## Can a void grow between Ge and GeO₂ at 1000 K?

**Question.** I have a model stack: a GeO₂ film of thickness $h=$ 100 nm on Ge, held at $T=$ 1000 K under an inert gas at $p_\mathrm{ext}=$ 1 bar. The two solids can react at their interface:

$$\mathrm{Ge(s)+GeO_2(s)\rightleftharpoons 2\,GeO(g)}$$

For the model I assume a standard reaction Gibbs energy $\Delta G^\circ=$ 130 kJ/mol at this temperature, per mole of reaction as written, with standard pressure $p^\circ=$ 1 bar. I also assume an oxide–gas surface tension $\gamma=$ 0.3 J/m². The oxide flows like a viscous liquid.

1. What is the equilibrium pressure of GeO in a void at the interface?
2. Can a spherical void grow at 1 bar?
3. If I pump the chamber down to 10 Pa, what is the critical radius? Can a void inside my film reach it?

---

**Answer.** No void can grow at 1 bar. Pumping down gives a finite critical radius, but it is far too large for a sphere inside your film.

### Premises

- Ge and GeO₂ are pure, with unit activities that do not depend on pressure.
- GeO is an ideal gas and the only gas in the void. The reaction is fast enough to hold it at its equilibrium pressure $p_\mathrm{GeO}$.
- The void is a sphere of radius $r$ in the oxide, touching the Ge at a point.
- The oxide is incompressible, and its inertia and weight are left out. The wall moves by viscous flow, and its recession through consumption of oxide is left out.
- The outer oxide surface keeps its area and feels $p_\mathrm{ext}$.

### 1. Equilibrium pressure

One mole of reaction makes two moles of GeO, so the reaction Gibbs energy is

$$\Delta G=\Delta G^\circ+2RT\ln\frac{p_\mathrm{GeO}}{p^\circ}.$$

Setting it to zero gives

$$p_\mathrm{GeO}=p^\circ\exp\left(-\frac{\Delta G^\circ}{2RT}\right).$$

The 2 in the denominator comes from the two moles of gas.

With $RT=$ 8.31 kJ/mol, the exponent is

$$\frac{\Delta G^\circ}{2RT}=\frac{130\ \mathrm{kJ/mol}}{2\times 8.31\ \mathrm{kJ/mol}}=7.82.$$

The units cancel, and multiplying the exponential by $p^\circ$ gives

**$p_\mathrm{GeO}=$ 40.3 Pa.**

### 2. Growth at 1 bar

Let the radius change by $dr$. The volume changes by $4\pi r^2\,dr$ and the area by $8\pi r\,dr$. The gas does work $p_\mathrm{GeO}\,dV$. Part of it pushes back the surroundings, $p_\mathrm{ext}\,dV$, and part makes new surface, $\gamma\,dA$. What remains is

$$dW=4\pi r^2\left[p_\mathrm{GeO}-p_\mathrm{ext}-\frac{2\gamma}{r}\right]dr.$$

Viscous flow dissipates this remainder, so $dW$ must be positive for any motion. The void therefore grows if the bracket is positive and shrinks if it is negative.

The surface term $-2\gamma/r$ is negative for every radius. Growth thus requires $p_\mathrm{GeO}>p_\mathrm{ext}$ to begin with. Here

$$p_\mathrm{GeO}=40.3\ \mathrm{Pa}\;<\;p_\mathrm{ext}=1\ \mathrm{bar},$$

so **no spherical void can grow, whatever its radius**. Since $p_\mathrm{ext}=p^\circ$ in this part, growth would need $\Delta G^\circ<0$, whereas the model has $\Delta G^\circ>0$.

### 3. Critical radius after pumping down

At 10 Pa the external pressure lies below $p_\mathrm{GeO}$. The bracket then vanishes at

$$\boxed{r^*=\frac{2\gamma}{p_\mathrm{GeO}-p_\mathrm{ext}}}\qquad(p_\mathrm{GeO}>p_\mathrm{ext}).$$

The derivative of the bracket with respect to $r$ is $2\gamma/r^2>0$. A void smaller than $r^*$ therefore shrinks, and a larger one grows: the balance at $r^*$ is unstable.

Inserting the numbers, with $1\ \mathrm{J/m^2}=1\ \mathrm{Pa\,m}$:

$$r^*=\frac{2\times 0.3\ \mathrm{Pa\,m}}{(40.3-10)\ \mathrm{Pa}}=0.0198\ \mathrm{m}.$$

So **$r^*=$ 1.98 cm**.

The largest sphere that fits in the film has radius $h/2=$ 50 nm. Its surface tension alone demands an excess pressure of

$$\frac{2\gamma}{h/2}=\frac{4\gamma}{h}=12\ \mathrm{MPa},$$

while the reaction supplies 40.3 Pa. **A spherical void inside this film shrinks.**

Part 3, the critical radius after pumping down, is drawn here as a balance of pressures: the surface term $2\gamma/r$ against the void radius, and the net gas pressure $p_\mathrm{GeO}-p_\mathrm{ext}$ as a horizontal line, for $T=$ 1000 K, $p_\mathrm{ext}=$ 10 Pa and $\gamma=$ 0.3 J/m². The two meet at $r^*=$ 1.98 cm, and only to the right of this point can a void grow. At $h/2=$ 50 nm, the largest radius that fits in the film, the surface term lies far above the net gas pressure.

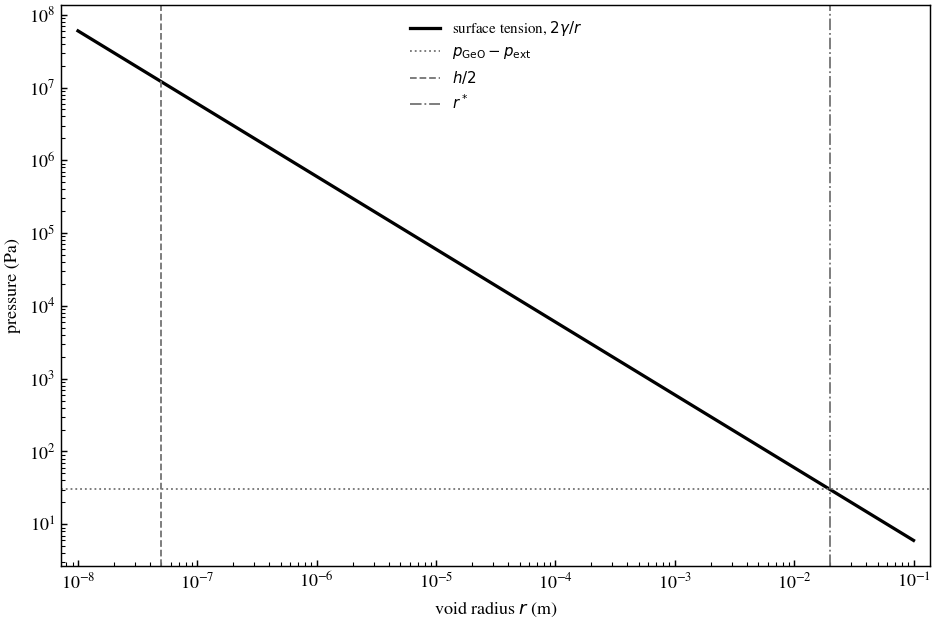

Better pumping does not change that. Lowering $p_\mathrm{ext}$ reduces $r^*$, but its limit at zero external pressure is

$$r^*_\mathrm{min}=\frac{2\gamma}{p_\mathrm{GeO}}=1.49\ \mathrm{cm},$$

which still exceeds $h/2$. Under the stated premises, your model film is safe from growth of spherical voids at every external pressure $p_\mathrm{ext}\ge 0$.